GOLDHABER WIDTH: HOW MUCH MOMENTUM DOES A SPALLATION FRAGMENT CARRY?

A fast particle strikes an oxygen-16 nucleus in an oxide layer of a chip. Two nucleons are removed, and a nitrogen-14 fragment recoils. Its momentum fixes the kinetic energy with which it starts through the circuit. This guide derives the spread of that momentum from the motion of the nucleons inside the nucleus.

At each line marked PREDICT, stop and write down your answer before reading on.

1. PREMISES AND NOTATION

A nucleus contains A nucleons, with A ≥ 2. A fragment contains K of them, with 1 ≤ K ≤ A. Nucleon i has momentum pᵢ, and its component along a chosen x axis is xᵢ. The letter x thus stands for a momentum component, not for a position. The momenta are treated as classical random vectors.

Premise 1 (rest frame). Momenta are measured in the frame where the nucleus has zero total momentum:

 p₁ + p₂ + … + p_A = 0.

Premise 2 (Fermi sphere). Taken over all nucleons and over many nuclei, the momentum of a nucleon in this frame is uniformly distributed inside a sphere of radius pF.

Premise 3 (random draw). Every set of K nucleons is equally likely to form the fragment, whatever the momenta are. This is assumed to hold also when the numbers of protons and neutrons in the fragment are specified.

Premise 4 (sudden removal). The fragment momentum P is the sum of the momenta its nucleons had before the break-up. The removal itself gives the fragment no further momentum.

Premise 5 (energy). The fragment moves non-relativistically and has mass Km, where m is the mass assigned to one nucleon.

Two averages occur. E[…] is the average over all possible draws from one nucleus with fixed momenta. ⟨…⟩ is the average over draws and over many nuclei. The width σ is the standard deviation of one component of P.

2. ONE NUCLEON

Start with the mean square of a single momentum component.

PREDICT: In a uniformly filled sphere, is the mean of p² equal to pF²/2, or is it larger?

A shell between p and p + dp has volume 4πp² dp, so large momenta carry more weight. The mean is

 ⟨p²⟩ = ∫₀^pF p²·4πp² dp / ∫₀^pF 4πp² dp
   = (pF⁵/5) / (pF³/3)
   = 3pF²/5.

This is larger than pF²/2. The sphere looks the same along all three axes, so each component supplies one third of ⟨p²⟩. Call the mean square of one component s²:

 s² = ⟨xᵢ²⟩ = pF²/5.  (1)

In (1) the average also runs over the nucleons i, as Premise 2 states. The mean of xᵢ itself is zero, because the sphere contains p and −p with equal weight. Hence s² is the variance of a single component.

3. A WARM-UP WITH FOUR NUMBERS

Take four nucleons on a line, with momentum components −3, −1, 1 and 3 in some unit. Their sum is zero. Draw two of them.

PREDICT: What is the mean square of the sum of the two numbers drawn? Will it equal twice the mean square of a single number?

There are six possible pairs, and their sums are −4, −2, 0, 0, 2 and 4. The mean square is

 (16 + 4 + 0 + 0 + 4 + 16)/6 = 20/3.

The mean square of one number is (9 + 1 + 1 + 9)/4 = 5, and twice this is 10. The actual result is smaller by the factor 2/3. The reason is the zero total: once a positive number has been drawn, the numbers left over have a negative sum, so the second draw is negative on average.

The next sections turn this observation into a formula for any A and K.

4. THE PROBABILITIES OF BEING DRAWN

Introduce a marker tᵢ for each nucleon: tᵢ = 1 if nucleon i is in the fragment, and tᵢ = 0 if it is not. The x component of the fragment momentum is then

 Pₓ = t₁x₁ + t₂x₂ + … + t_A x_A.  (2)

The markers are random and the xᵢ are held fixed for now.

PREDICT: What are the averages E[tᵢ] and, for two different nucleons, E[tᵢtⱼ]?

The average of a marker is the probability that it equals 1. K places are shared by A equivalent nucleons, so

 E[tᵢ] = K/A.  (3)

The product tᵢtⱼ equals 1 when both nucleons are in the fragment. Nucleon i is in with probability K/A. Given that, K − 1 places remain for A − 1 equivalent nucleons, so nucleon j is in with probability (K − 1)/(A − 1). Therefore

 E[tᵢtⱼ] = K(K − 1)/[A(A − 1)] for i ≠ j.  (4)

For K = 1 this is zero, as it must be, since a single place cannot hold two nucleons.

The mean fragment momentum follows from (2) and (3):

 E[Pₓ] = (K/A)(x₁ + x₂ + … + x_A) = 0.  (5)

The last equality is Premise 1. Because the mean is zero, the variance of Pₓ is its mean square.

5. SQUARING THE SUM

Square (2) and separate the terms with equal indexes from those with different indexes. Since tᵢ is 0 or 1, tᵢ² = tᵢ. The average over draws is

 E[Pₓ²] = (K/A) Σᵢ xᵢ² + K(K − 1)/[A(A − 1)] Σᵢ≠ⱼ xᵢxⱼ.  (6)

The second sum runs over all ordered pairs of different nucleons.

PREDICT: The second sum contains A(A − 1) unknown products. Which premise lets you replace it by something already present in (6)?

Premise 1 does. Square the zero total component:

 0 = (Σᵢ xᵢ)² = Σᵢ xᵢ² + Σᵢ≠ⱼ xᵢxⱼ.

Hence

 Σᵢ≠ⱼ xᵢxⱼ = −Σᵢ xᵢ².  (7)

The pair products have a negative sum unless all xᵢ vanish. This is the general form of the effect seen with four numbers. Insert (7) into (6):

 E[Pₓ²] = (K/A) [1 − (K − 1)/(A − 1)] Σᵢ xᵢ².

The bracket has the common denominator A − 1 and the numerator A − 1 − K + 1 = A − K. So

 E[Pₓ²] = K(A − K)/[A(A − 1)] Σᵢ xᵢ².  (8)

Equation (8) holds for each list of momenta with zero sum. It has not yet used the Fermi sphere.

Test it on the warm-up: A = 4, K = 2 and Σᵢ xᵢ² = 20 give 2·2·20/(4·3) = 20/3, in agreement with the direct count.

6. THE GOLDHABER WIDTH

Now average (8) over many nuclei. There are A terms in the sum, and by (1) their average is s² per nucleon:

 ⟨Σᵢ xᵢ²⟩ = A s² = A pF²/5.

The factor A cancels the A in the denominator of (8), and the variance of one fragment momentum component is

 σ² = (pF²/5) · K(A − K)/(A − 1).  (9)

This is the Goldhaber width. The x axis was arbitrary, so the same variance holds for the y and z components.

PREDICT: What should (9) give for K = 1, and what for K = A?

For K = 1 the factor K(A − K)/(A − 1) is 1, and σ² is the single-nucleon value pF²/5. For K = A it is zero: the fragment is the whole nucleus, which is at rest in the chosen frame.

PREDICT: How does σ² change if K is replaced by A − K?

It does not change. Before the break-up, the A − K nucleons left out of the fragment have total momentum −P, because everything adds up to zero. P and −P have the same variance. A nitrogen-14 fragment from oxygen-16 therefore has the same momentum width as the two removed nucleons taken together had before the break-up.

For comparison, K independent nucleons would give the variance K pF²/5. The zero total multiplies this by (A − K)/(A − 1), which is less than 1 for every K > 1.

7. A SECOND ROUTE FOR TWO REMOVED NUCLEONS

It remains to show that Premises 1 and 2 can hold together, and the example that does so also checks (9) without the markers.

Build a nucleus of 16 nucleons from 8 couples. In each couple, one nucleon has a momentum p drawn uniformly from the Fermi sphere, and its partner has −p. Different couples are independent. The total momentum is zero, so Premise 1 holds. The sphere is unchanged when p is replaced by −p, so every nucleon is uniformly distributed in it, and Premise 2 holds too.

Remove two nucleons at random, and consider the momenta they had before the removal.

PREDICT: With what probability are they partners, and what is their total momentum in that case?

After the first nucleon is chosen, 15 remain, and one of them is its partner. The probability is 1/15, and the total momentum is then zero. With probability 14/15 the two belong to different couples. They are then independent, and the variances of their components add to 2s². The mean square of a component of their total momentum is

 (1/15)·0 + (14/15)·2s² = (28/15) s².

The fragment carries the opposite momentum and has the same variance. Equation (9) with A = 16 and K = 14 gives s²·14·2/15 = (28/15) s². The two routes agree.

8. WHERE THE A − 1 COMES FROM

Premise 2 places the uniform sphere in the rest frame of the nucleus. Consider a different starting point: draw A independent momenta from the sphere, and afterwards subtract their mean, so that the total becomes zero.

PREDICT: Does this subtraction leave the mean square of a component at s²?

The new component is xᵢ′ = xᵢ − (1/A) Σⱼ xⱼ. It contains xᵢ with the coefficient 1 − 1/A, and each of the other A − 1 components with the coefficient −1/A. The components are independent with zero mean, so the squares of the coefficients add:

 ⟨xᵢ′²⟩ = s² [(1 − 1/A)² + (A − 1)/A²] = s² (A − 1)/A.

The mean square has become smaller. Equation (8) still applies, since the new momenta have zero sum. Its average is now

 s² [(A − 1)/A] · K(A − K)/(A − 1) = s² K(A − K)/A.

The denominator is A instead of A − 1. The denominator in (9) thus belongs to the statement that pF²/5 is the mean square in the rest frame. The rest of this guide keeps Premise 2 as stated in Section 1.

9. FROM MOMENTUM TO KINETIC ENERGY

The three components of P have the same mean square σ², so ⟨P²⟩ = 3σ². By Premise 5 the mean kinetic energy in the rest frame of the nucleus is

 ⟨T⟩ = ⟨P²⟩/(2Km) = 3σ²/(2Km).

PREDICT: When (9) is inserted, which factor cancels?

The factor K in the variance cancels the K in the mass:

 ⟨T⟩ = 3pF²(A − K)/[10m(A − 1)].  (10)

For fixed A, pF and m the mean energy falls linearly as K grows. At K = 1 it equals 3pF²/(10m), the mean kinetic energy of one nucleon in the Fermi sphere. At K = A it is zero.

PREDICT: Suppose the removal gives the removed group no further momentum either. The fragment and the removed group then carry opposite momenta of equal size. Which of the two has the larger mean energy of centre-of-mass motion when K = 14 and A = 16?

The removed group does. For equal P², the energy P²/(2 × mass) is inversely proportional to the mass. With mass m for each nucleon the group has mass 2m and the fragment 14m, so the energy of the group is 7 times that of the fragment.

One more step is needed if the nucleus moves through the chip with a fixed velocity V when it breaks up. At speeds far below that of light, the fragment momentum in the frame of the chip is P + KmV. Its kinetic energy is

 P²/(2Km) + P·V + KmV²/2.

By (5), applied to each component, the middle term averages to zero. The mean energy in the frame of the chip is ⟨T⟩ + KmV²/2. The variance of each momentum component remains σ², because a constant has been added to it.

10. NUMERICAL ILLUSTRATION: NITROGEN-14 FROM OXYGEN-16

The numbers of nucleons are A = 16 and K = 14. The radius of the Fermi sphere is an assumed model parameter, pF = 230 MeV/c, where c is the speed of light. The mass per nucleon is set to m = 1 atomic mass unit, also an assumed value. The nucleus is at rest when it breaks up. The results below belong to this model.

PREDICT: Will the width σ of the fragment be larger or smaller than pF, even though the fragment contains 14 nucleons?

First, the width of a single nucleon component:

 s = pF/√5 = 103 MeV/c.

Next, the counting factor:

 K(A − K)/(A − 1) = 14·2/15 = 1.87.

The width of one fragment momentum component is s times the square root of this factor:

 σ = 141 MeV/c.

It is smaller than pF. Fourteen independent nucleons would have given √14 · s = 385 MeV/c.

How does the zero total momentum change the width as the fragment grows? The plot shows σ from (9) and the width √K · s of K independent nucleons, for A = 16 and pF = 230 MeV/c, with K drawn as a continuous variable. The two curves start together at K = 1, but the independent width keeps rising, while σ is largest at K = A/2 and returns to zero at K = A.

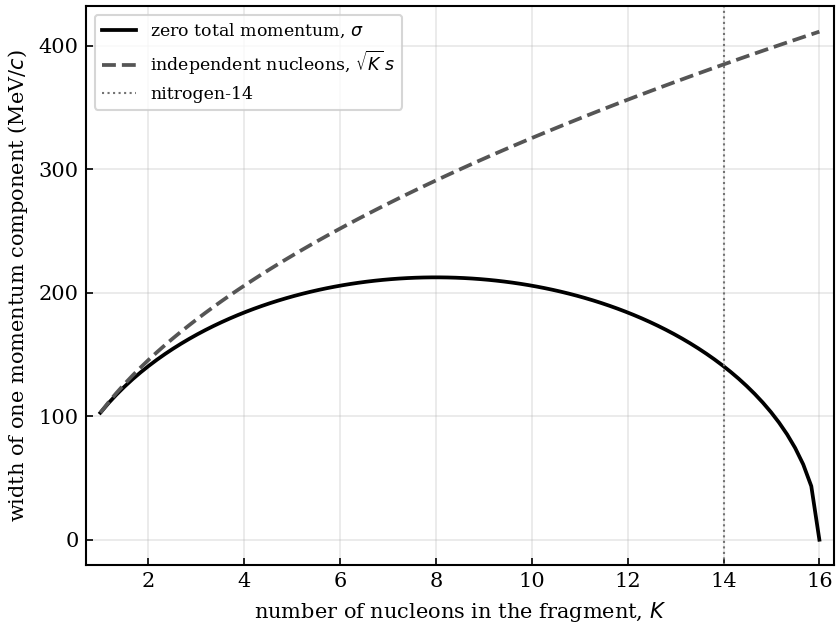

The mean kinetic energy from (10) is

 ⟨T⟩ = 3pF²·2/(10m·15) = 2.27 MeV.

The root-mean-square speed is √3 σ/(Km), which is 1.87 percent of the speed of light.

In this model, a nitrogen-14 fragment released from an oxygen-16 nucleus at rest has a momentum width of 141 MeV/c along each axis and starts with a mean kinetic energy of 2.27 MeV.